**Problem.** Steam oxidises a Ge-rich SiGe interface at 800 °C. Model the interface by three sites, two Ge and one Si. Find the steady SiO₂ formation rate per site, compare it with the law for an arbitrary Ge fraction $q$, and determine when Ge enhances oxidation.

**Premises.** The H₂O concentration $c$ at the interface is fixed, and the sites react independently. All rate coefficients are positive, and each describes a completed reaction:

- Si site, rate $k_S c$: Si + 2H₂O → SiO₂ + 2H₂. A new Si site replaces it at once.
- Ge site, rate $k_G c$: Ge + 2H₂O → GeO₂ + 2H₂.
- Oxidised Ge site, rate $k_x$: GeO₂ + Si → SiO₂ + Ge. The alloy supplies the Si, and the Ge site is restored.

Rates $R$ count SiO₂ units per interface site and time. The reference is pure Si at the same $c$, with $R_{\mathrm{Si}}=k_S c$.

## Solution

**1. Steady state (3 points).** Let $P_n$ be the probability that $n$ of the two Ge sites are oxidised, and let $a=k_G c$. Zero net flow between neighbouring states gives

$$2aP_0=k_xP_1,\qquad aP_1=2k_xP_2 .$$

With $P_0+P_1+P_2=1$,

$$(P_0,P_1,P_2)=\frac{(k_x^2,\;2ak_x,\;a^2)}{(a+k_x)^2},\qquad \langle n\rangle=P_1+2P_2=\frac{2a}{a+k_x}.$$

**2. SiO₂ rate (2 points).** The Si site contributes $k_S c$ and the oxidised Ge sites contribute $k_x\langle n\rangle$. Division by three sites gives

$$R_3=\frac13k_Sc+\frac23\,\frac{k_Gk_xc}{k_Gc+k_x}.$$

**3. Comparison with the general law (2 points).** For any Ge fraction $q$, the oxidised probability $\theta$ of one Ge site satisfies $k_Gc(1-\theta)=k_x\theta$. Averaging over sites gives

$$R=(1-q)k_Sc+q\,\frac{k_Gk_xc}{k_Gc+k_x}.$$

Setting $q=2/3$ reproduces $R_3$.

**4. Enhancement (3 points).** Subtracting the pure-Si rate,

$$R-k_Sc=\frac{q\,k_Sk_G\,c\,(c^*-c)}{k_Gc+k_x},\qquad c^*=k_x\left(\frac1{k_S}-\frac1{k_G}\right).$$

For $q>0$ and $c>0$, enhancement therefore requires $c<c^*$. Such a positive $c$ exists if and only if $k_G>k_S$. The threshold does not depend on $q$.

Equivalently, the mean time for one Ge cycle, $1/(k_Gc)+1/k_x$, must be shorter than the mean Si reaction time, $1/(k_Sc)$.

**5. Numbers (2 points).** The assumed model coefficients at this temperature are $k_S=$ 5 × 10⁻²¹ cm³/s, $k_G=$ 2 × 10⁻²⁰ cm³/s and $k_x=$ 0.4 s⁻¹. They give $c^*=$ 6.00 × 10¹⁹ cm⁻³. The table uses this threshold and two assumed concentrations, one on each side of it.

| $c$ (cm⁻³) | $k_Sc$ (s⁻¹) | SiO₂ rate per Ge site (s⁻¹) | $R_3$ (s⁻¹) | $R_3/(k_Sc)$ |
|---|---|---|---|---|
| 10¹⁹ | 0.0500 | 0.133 | 0.106 | 2.11 |
| 6.00 × 10¹⁹ | 0.300 | 0.300 | 0.300 | 1 |
| 1.2 × 10²⁰ | 0.600 | 0.343 | 0.429 | 0.714 |

In the first row Ge enhances oxidation, in the second it leaves the rate unchanged, and in the third it slows oxidation. As $c$ grows, the rate per Ge site approaches $k_x$, whereas $k_Sc$ grows without bound: Si exchange limits the catalytic cycle.

The rate curves for all Ge fractions cross at the same concentration $c^*$: below it a larger $q$ raises the rate, above it a larger $q$ lowers it. Plotted is $R$ against $c$ for four values of $q$, with $k_S=$ 5 × 10⁻²¹ cm³/s, $k_G=$ 2 × 10⁻²⁰ cm³/s and $k_x=$ 0.4 s⁻¹ held fixed.

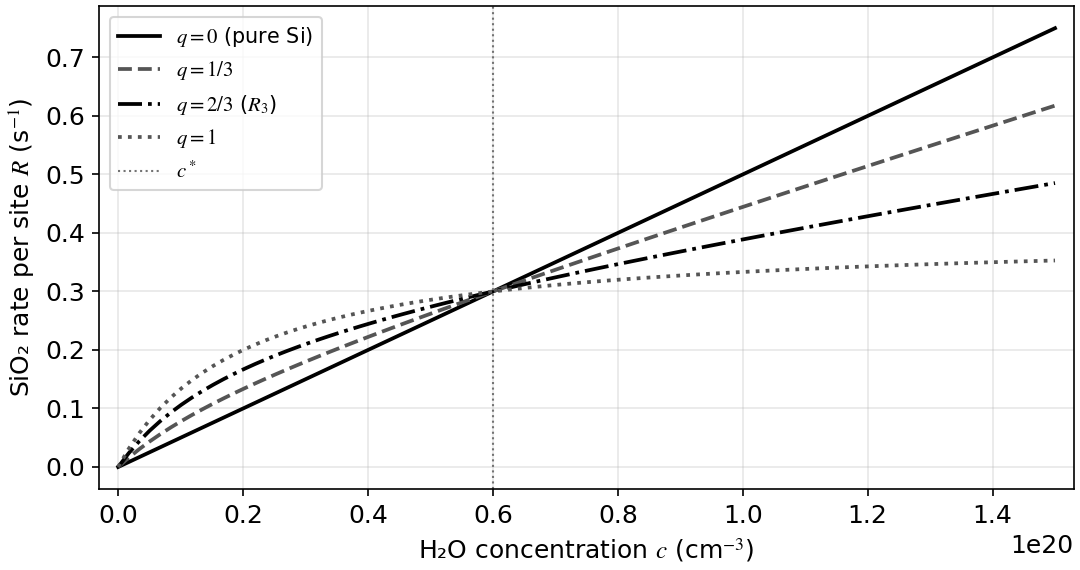

